# How high must the threshold be? Six problems from an office hour

**Lecturer:** An inspection compares each pixel of an image with a reference and records the difference $x$. The premises are these: on a defect-free pixel $x$ is Gaussian with mean zero and standard deviation $\sigma$, the same for all pixels, and a pixel is flagged when $x>T\sigma$. The threshold $T$ is a pure number, and the test is one-sided. A flag on a defect-free pixel is a false alarm.

**Student:** And I am supposed to find $T$ from the number of false alarms I can tolerate?

**Lecturer:** Yes. We start with one pixel and end with a whole photomask.

## Problem 1: one pixel

Find the probability $Q(T)$ that a defect-free pixel is flagged.

**Solution.**

**Lecturer:** Integrate the Gaussian density above the threshold:

$$Q(T)=\int_{T\sigma}^{\infty}\frac{e^{-x^2/2\sigma^2}}{\sigma\sqrt{2\pi}}\,dx .$$

Substitute $x=\sqrt2\,\sigma v$, so that $dx=\sqrt2\,\sigma\,dv$ and the lower limit becomes $v=T/\sqrt2$:

$$Q(T)=\frac{1}{\sqrt\pi}\int_{T/\sqrt2}^{\infty}e^{-v^2}dv=\frac12\,\mathrm{erfc}\!\left(\frac{T}{\sqrt2}\right).$$

The last step uses the definition $\mathrm{erfc}(z)=(2/\sqrt\pi)\int_z^\infty e^{-v^2}dv$.

**Student:** Where did the noise go? A noisier detector should give more false alarms.

**Lecturer:** It does at a fixed threshold in signal units, because then $T$ falls as $\sigma$ rises. At fixed $T$ the threshold moves with the noise, and $\sigma$ cancels.

**Student:** Why the factor one half?

**Lecturer:** At $T=0$ the flag goes up whenever $x$ is positive. By symmetry that has probability $1/2$, and $\mathrm{erfc}(0)=1$ gives the same. If you flagged $|x|>T\sigma$ instead, both tails would count and the probability would be $2Q(T)$.

## Problem 2: many pixels

An image has $N$ defect-free pixels. Find the expected number $F$ of false alarms, and decide whether the answer needs independent pixels.

**Solution.**

**Lecturer:** Give pixel $i$ an indicator $b_i$, equal to 1 if it is flagged and 0 otherwise. Its mean is $Q(T)$. The number of false alarms is $\sum_i b_i$, and the mean of a sum is the sum of the means:

$$F=N\,Q(T)=\frac N2\,\mathrm{erfc}\!\left(\frac{T}{\sqrt2}\right).$$

**Student:** You never used independence. Suppose neighbouring pixels share their noise. Surely the count changes?

**Lecturer:** Its spread changes, its mean does not. Take an extreme case: the pixels come in $N/2$ pairs, both members of a pair carry identical noise, and different pairs are independent. The number $M$ of flagged pairs is binomial with mean $NQ/2$ and variance $(N/2)Q(1-Q)$. The number of flagged pixels is $2M$. Its mean is $NQ$, as before. Its variance is

$$4\cdot\frac N2\,Q(1-Q)=2NQ(1-Q),$$

twice the value $NQ(1-Q)$ for independent pixels.

**Student:** So when do I need independence?

**Lecturer:** When you ask for the probability of a particular count. That is the next problem.

## Problem 3: what a permitted mean promises

The $N$ pixels are now independent, and the threshold is set so that the expected count is $F$. Find the probability $P_0$ of no false alarm at all.

**Solution.**

**Student:** If I permit $F=1$, I get one false alarm. What is left to ask?

**Lecturer:** $F$ is a mean over repeated inspections, so a single inspection can give none, one or several. Write $p=F/N$ for the probability per pixel. With independence,

$$P_0=(1-p)^N .$$

The inequality $\ln y\le y-1$ holds for every $y>0$. With $y=1-p$ it gives $\ln(1-p)\le -p$. With $y=1/(1-p)$ it gives $-\ln(1-p)\le p/(1-p)$. Multiply both by $N$ and use $Np=F$:

$$e^{-F/(1-p)}\le P_0\le e^{-F}.$$

At fixed $F$, letting $N$ grow sends $p$ to zero, and the two bounds meet at $e^{-F}$.

**Student:** Then for $F=1$ a clean report is not even the likelier outcome.

**Lecturer:** Correct: $e^{-1}$ is 0.368. If you want a clean report with probability $P_0$, permit the mean $F=-\ln P_0$ in the limit of large $N$.

## Problem 4: the far tail

Let $\varphi(x)=e^{-x^2/2}/\sqrt{2\pi}$. Show that for $T>1$

$$\frac{\varphi(T)}{T}\left(1-\frac1{T^2}\right)<Q(T)<\frac{\varphi(T)}{T}.$$

**Solution.**

**Student:** I have a formula with erfc. Why replace it by inequalities?

**Lecturer:** Because we want $T$ from $F$, and the bounds contain a plain exponential that a logarithm can undo. Start from $\varphi'(x)=-x\varphi(x)$ and differentiate:

$$\frac{d}{dx}\frac{\varphi}{x}=-\varphi\left(1+\frac1{x^2}\right).$$

Integrate from $T$ to infinity, where $\varphi/x$ vanishes:

$$\frac{\varphi(T)}{T}=\int_T^\infty\varphi\left(1+\frac1{x^2}\right)dx>\int_T^\infty\varphi\,dx=Q(T).$$

That is the upper bound.

**Student:** An upper bound alone could be far too high.

**Lecturer:** So we need a lower one. Differentiate a second function:

$$\frac{d}{dx}\left[\varphi\left(\frac1x-\frac1{x^3}\right)\right]=-\varphi\left(1-\frac{1}{x^2}\right)+\varphi\left(-\frac1{x^2}+\frac3{x^4}\right)=-\varphi\left(1-\frac3{x^4}\right).$$

Integrate again:

$$\varphi(T)\left(\frac1T-\frac1{T^3}\right)=\int_T^\infty\varphi\left(1-\frac3{x^4}\right)dx<Q(T).$$

Together the bounds put the ratio $TQ(T)/\varphi(T)$ between $1-1/T^2$ and 1. The ratio therefore tends to 1 as $T$ grows, which is the meaning of $Q(T)\simeq\varphi(T)/T$ for large $T$.

## Problem 5: from false alarms to threshold

Let $T_e$ be the solution of $F=NQ(T)$, with $F/N<Q(1)$ so that $T_e>1$. Replace $Q$ by $\varphi/T$, solve for the threshold $T_*$, and compare it with $T_e$.

**Solution.**

**Lecturer:** The replacement gives

$$F=\frac{N}{T_*\sqrt{2\pi}}\,e^{-T_*^2/2}.$$

Isolate the exponential, take the logarithm and then the positive root:

$$\boxed{\,T_*=\sqrt{2\ln\frac{N}{F\,T_*\sqrt{2\pi}}}\,}$$

**Student:** That is not a solution. $T_*$ is on both sides.

**Lecturer:** It is an equation for $T_*$, and it has one root. Set $K=N/(F\sqrt{2\pi})$ and write it as

$$\frac{T_*^2}{2}+\ln T_*=\ln K .$$

For positive $T_*$ the left side rises steadily from $-\infty$ to $+\infty$, so it meets $\ln K$ once. A closed form follows if you double the equation and exponentiate: $T_*^2e^{T_*^2}=K^2$. The principal Lambert function $W$ is defined for positive arguments by $We^W=z$, hence $T_*=\sqrt{W(K^2)}$.

**Student:** And if my calculator has no Lambert function?

**Lecturer:** Iterate. Put a trial value into $g(T)=\sqrt{2\ln(K/T)}$, and put the result in again. Differentiating $g^2=2\ln(K/T)$ gives

$$g'(T)=-\frac{1}{T\,g(T)},\qquad g'(T_*)=-\frac1{T_*^2}.$$

For $T_*>1$ the slope at the root is smaller than 1 in magnitude, so the iteration converges from a start close enough to the root. To first order each step multiplies the error by $-1/T_*^2$. The minus sign makes successive values fall on opposite sides of the root.

**Student:** You solved an approximate equation. Is the threshold too low or too high?

**Lecturer:** Too high, and we can prove it. By the upper bound of Problem 4,

$$\frac{\varphi(T_*)}{T_*}=\frac FN=Q(T_e)<\frac{\varphi(T_e)}{T_e}.$$

Since $\varphi(T)/T$ decreases with $T$, it follows that $T_*>T_e$. The false count at $T_*$ is $NQ(T_*)$, and the two bounds of Problem 4 enclose it:

$$F\left(1-\frac1{T_*^2}\right)<NQ(T_*)<F .$$

The approximate threshold therefore keeps the promise, with a relative shortfall in false alarms below $1/T_*^2$.

**Student:** What does it cost me to be stricter?

**Lecturer:** Let $N/F$ grow by a factor $r>1$, which takes the threshold from $T_1>1$ to $T_2$. The logarithmic equation gives

$$\ln r=\int_{T_1}^{T_2}\left(T+\frac1T\right)dT>\left(T_1+\frac1{T_1}\right)(T_2-T_1),$$

because $T+1/T$ increases for $T>1$. Hence

$$T_2-T_1<\frac{\ln r}{T_1+1/T_1}.$$

## Problem 6: the photomask

A photomask field of 100 mm by 100 mm is inspected once with square pixels of 70 nm, laid side by side. Noise is Gaussian and independent from pixel to pixel.

1. Find the one-sided threshold for a permitted mean of 1 false alarm per inspection.
2. Repeat it for means of 100 and 0.01.
3. Find the threshold for a clean report with probability 0.95 on a defect-free mask.
4. Find how strong a defect must be to be caught with probability 0.9 at the threshold of part 1.

**Solution.**

**Lecturer:** Count the pixels first. The number of whole pixels along one side is 1428571, and its square is $N=$ 2.041 × 10¹². The strip left at the edge is narrower than one pixel and is not inspected.

**Student:** Before we start: why not use three standard deviations and be done?

**Lecturer:** Put $T=3$ into $F=NQ(T)$. The expected number of false alarms is 2.75 × 10⁹.

**Student:** Fine, we need a higher one. May I at least drop the awkward $T\sqrt{2\pi}$ inside the logarithm?

**Lecturer:** Then you would use $T_0=\sqrt{2\ln(N/F)}$, which is 7.529 here. Insert it into the upper bound of Problem 4: the false count is below $F/(T_0\sqrt{2\pi})$, or 0.0530. You asked for 1. The threshold would be higher than your permission requires, so keep the factor.

**Part 1.** Here $K=N/(F\sqrt{2\pi})$ is 8.142 × 10¹¹. Start the iteration at the trial value 5:

| Step | Value of $T$ |
|---|---|
| start | 5 |
| first | 7.1855 |
| second | 7.1349 |
| third | 7.1359 |
| root $T_*$ | 7.1359 |

The first value lies above the root and the second below it, as the negative slope requires. Solving $F=NQ(T)$ numerically with the complementary error function gives $T_e=$ 7.1333.

**Student:** The two thresholds differ. Which one breaks my limit?

**Lecturer:** Neither. At $T_e$ the mean count is 1 by construction. At $T_*$ it is 0.9814, between the lower bound $F(1-1/T_*^2)=$ 0.9804 and $F$.

**Part 2.** The same two calculations with the other permitted means give:

| Permitted mean $F$ | $T_e$ | $T_*$ |
|---|---|---|
| 100 | 6.4700 | 6.4734 |
| 1 | 7.1333 | 7.1359 |
| 0.01 | 7.7418 | 7.7439 |

**Student:** From the second row to the third I cut the false alarms by a factor of 100, and the threshold hardly notices?

**Lecturer:** $T_*$ rises by 0.608. The bound from Problem 5 allows at most 0.633. The logarithm turns a large factor in $F$ into a small step in $T$.

The threshold $T$ is plotted against the permitted mean $F$ for the one-sided test, with the pixel count fixed at $N=$ 2.041 × 10¹². The solution $T_e$ falls only slowly as $F$ grows from 0.01 to 100. The cruder $T_0=\sqrt{2\ln(N/F)}$ lies above it throughout, so dropping the factor $T\sqrt{2\pi}$ makes the threshold stricter than necessary at every $F$ shown.

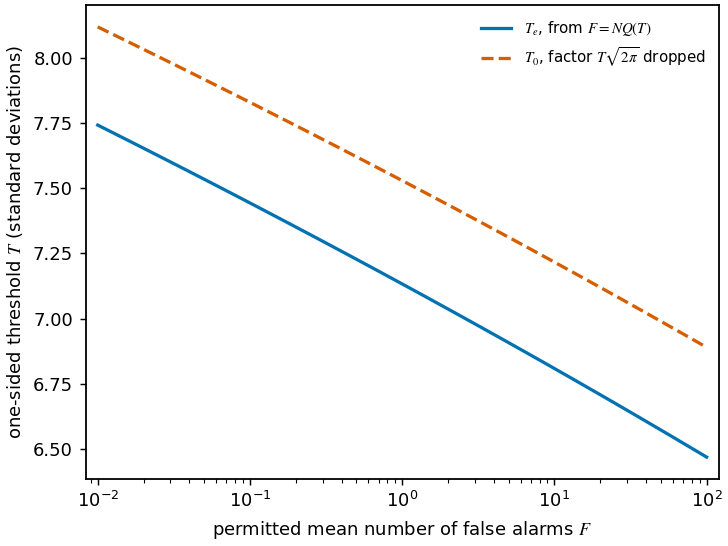

**Student:** And if a defect can also lower the signal, so that I must flag both signs?

**Lecturer:** Then $F=2NQ(T)$, which is the one-sided formula with $2N$ in place of $N$. For a mean of 1 the threshold becomes 7.2280.

**Part 3.** By Problem 3, a clean report with probability 0.95 permits the mean $F=-\ln P_0=$ 0.0513. Solving $F=NQ(T)$ gives $T=$ 7.5312.

**Student:** You used the limit of infinitely many pixels. The mask has finitely many.

**Lecturer:** The bounds on $\ln P_0$ are $-F/(1-p)$ and $-F$, and they differ by $Fp/(1-p)$. With $p=F/N$ that is 1.3 × 10⁻¹⁵, so the printed digits are unaffected.

**Part 4.** Let a defect add a constant $s$ to the mean of one pixel and leave the noise as it was. The pixel is flagged if its noise exceeds $T\sigma-s$, which has probability $Q(T-s/\sigma)$.

**Student:** So a defect with $s=T\sigma$ sits right at the threshold and is found?

**Lecturer:** It is found with probability $Q(0)=1/2$. For a capture probability of 0.9, define $z$ by $Q(-z)=$ 0.9, which gives $z=$ 1.282. The condition $T-s/\sigma=-z$ then yields

$$\frac s\sigma=T+z .$$

With $T=T_e$ from part 1, the defect must shift the signal by 8.415 standard deviations.

**Student:** Then a stricter false-alarm limit is paid for in weak defects.

**Lecturer:** Yes. At fixed capture probability $z$ is fixed, so each increase in $T$ raises the required defect signal by the same number of standard deviations. For the permitted mean of 1 false alarm on this mask, the one-sided threshold is 7.133 standard deviations.